\section*{Residence-time limit on doping abruptness in epitaxy}

\subsection*{Statement}

Dopant feed to a well-mixed reactor stops at $t=0$, while the film keeps growing at the constant rate $R$. Let $z$ be the thickness grown since then and $N_0$ the doping density at $z=0$. The doping tail and the thickness for one decade of decay are
\begin{equation}
N(z)=N_0\,e^{-z/(R\tau)},\qquad z_{10}=R\tau\ln 10 .
\label{eq:tail}
\end{equation}
The residence time $\tau$ is the chamber volume $V$ divided by the volumetric gas flow at reactor pressure $p$ and gas temperature $T$. If the flow is stated as $Q_s$, the volume per time that the gas would fill at standard pressure $p_s$ and temperature $T_s$, then
\begin{equation}
\tau=\frac{V}{Q_s}\,\frac{p}{p_s}\,\frac{T_s}{T}.
\label{eq:tau}
\end{equation}

\textbf{Premises.} The gas is ideal and uniform, with constant $p$, $T$ and $Q_s$ for $t\ge 0$. Reactions leave the total number of gas molecules unchanged. Dopant leaves the gas through the outlet, with uptake by film and walls, and release from walls, left out of the balance. The incorporated density is proportional to the instantaneous dopant concentration in the gas, with a constant factor. Dopant atoms stay at the depth where they were incorporated, and $N$ is averaged over the film plane.

\subsection*{Setting}

Boron delta-doped diamond grows at 100 nm per hour. The model reactor has an assumed volume of 9000 cm$^3$, an assumed flow $Q_s$ of 10 cm$^3$/s, an assumed pressure of 12000 Pa and an assumed uniform gas temperature of 1200 K. The standard conditions are $p_s=$ 101325 Pa and $T_s=$ 273.15 K.

\subsection*{Wrong attempt}

\textbf{This derivation is wrong, and so is its result.} Let $c$ be the number of dopant molecules per chamber volume. With the feed off, the outlet removes dopant at the rate $Q_s c$:
\begin{equation}
V\frac{dc}{dt}=-Q_s\,c .
\label{eq:wrong}
\end{equation}
The concentration therefore decays with the time constant $\tau_w=V/Q_s$, which is 900 s. With $z=Rt$, one decade of decay needs
\begin{equation}
z_{10,w}=\frac{RV}{Q_s}\ln 10 ,
\end{equation}
or 57.6 nm of diamond.

\subsection*{Symptom}

The attempt contradicts the constant pressure. The chamber holds $n=pV/(k_BT)$ molecules, and the inlet supplies $F=p_sQ_s/(k_BT_s)$ molecules per time. In a well-mixed chamber the outlet rate used for the dopant applies to the whole gas, so the attempt removes $Q_s n/V$ molecules per time. The pressure would then change at the rate
\begin{equation}
\frac{dp}{dt}=\frac{k_BT}{V}\left(F-\frac{Q_s n}{V}\right)
=\frac{Q_s}{V}\left(p_s\frac{T}{T_s}-p\right).
\end{equation}
In the model reactor this is 481 Pa/s, where the premises demand zero.

\subsection*{Faulty line}

The fault is in equation (\ref{eq:wrong}). Its $c$ counts molecules per volume at $p$ and $T$, but $Q_s$ measures gas volume at $p_s$ and $T_s$. The product $Q_s c$ is therefore not the number of dopant molecules leaving per time.

\subsection*{Mended derivation}

Constant $p$, $V$ and $T$ fix $n$, so the outlet must remove $F$ molecules per time. At reactor conditions these molecules fill the volume per time
\begin{equation}
Q=\frac{Fk_BT}{p}=Q_s\,\frac{p_s}{p}\,\frac{T}{T_s}.
\end{equation}
The gas leaving has the chamber concentration $c$, because the chamber is well mixed. The dopant balance becomes
\begin{equation}
V\frac{dc}{dt}=-Q\,c,\qquad c(t)=c(0)\,e^{-t/\tau},\qquad \tau=\frac{V}{Q},
\end{equation}
which proves equation (\ref{eq:tau}). Linear incorporation gives $N/N_0=c(t)/c(0)$, and constant growth gives $t=z/R$. Together they yield the tail in equation (\ref{eq:tail}). Setting $N/N_0=1/10$ gives $z_{10}=R\tau\ln 10$.

The earlier feed history enters through $N_0$ alone, so the tail has the same decay length after a short delta-doping pulse as after a long feed. Its areal density is
\begin{equation}
\int_0^\infty N(z)\,dz=N_0R\tau .
\end{equation}

\subsection*{Size of the error}

The wrong and correct decade thicknesses have the ratio
\begin{equation}
\frac{z_{10,w}}{z_{10}}=\frac{\tau_w}{\tau}=\frac{p_s}{p}\,\frac{T}{T_s}.
\end{equation}

\begin{center}
\begin{tabular}{lcc}
Quantity & Wrong & Correct\\
\hline
Residence time (s) & 900 & 24.3\\
Decay length (nm) & 25 & 0.674\\
Thickness per decade (nm) & 57.6 & 1.55
\end{tabular}
\end{center}

For the model reactor the slip enlarges the tail by a factor of 37.1. It adds 56.0 nm to the thickness predicted for each decade of decay. For equal $N_0$, the predicted areal density of boron in the tail is too large by the same factor.

The correct $\tau$ is proportional to $p$ at fixed $V$, $Q_s$ and $T$. Halving the pressure under these conditions, with $R$ held constant, halves the tail length; the wrong $\tau_w$ misses this dependence.

The correct doping tail drops by a decade within 1.55 nm at the model pressure and within half that thickness at half the pressure, while the wrong tail stays nearly flat over the same few nanometres. The curves show $N/N_0$ against the thickness $z$ grown since the feed stopped, with $V=$ 9000 cm$^3$, $Q_s=$ 10 cm$^3$/s, $T=$ 1200 K and $R=$ 100 nm per hour held fixed.

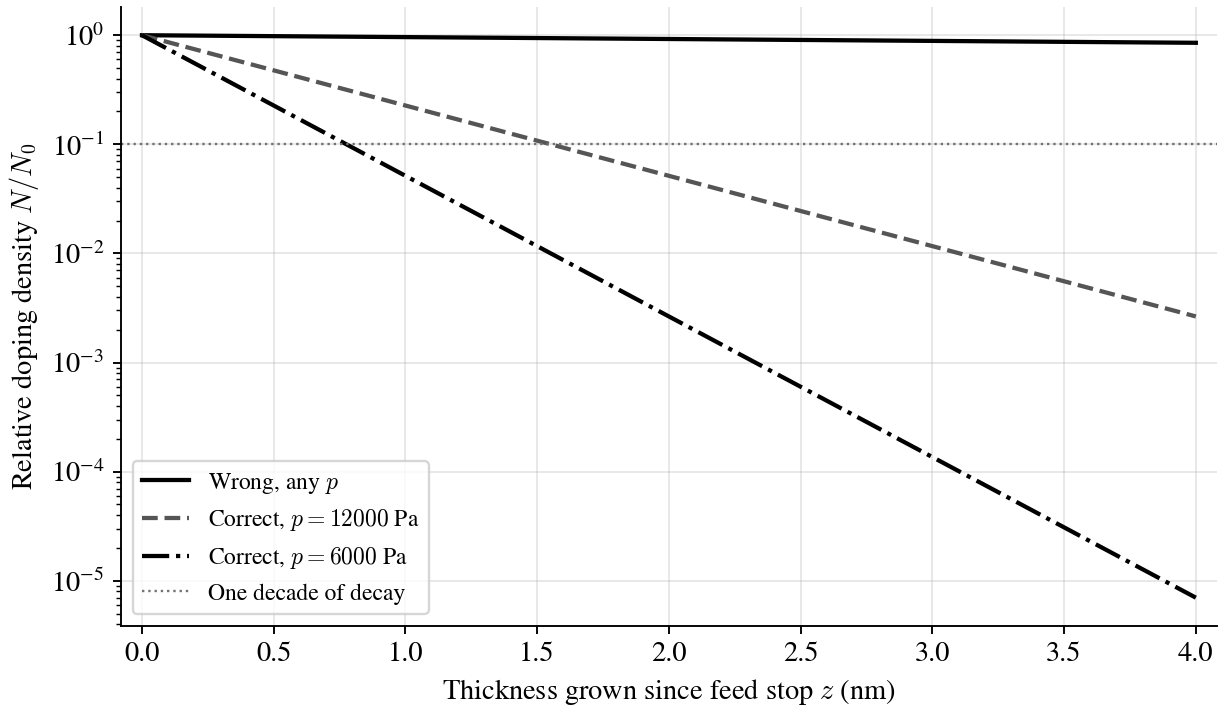

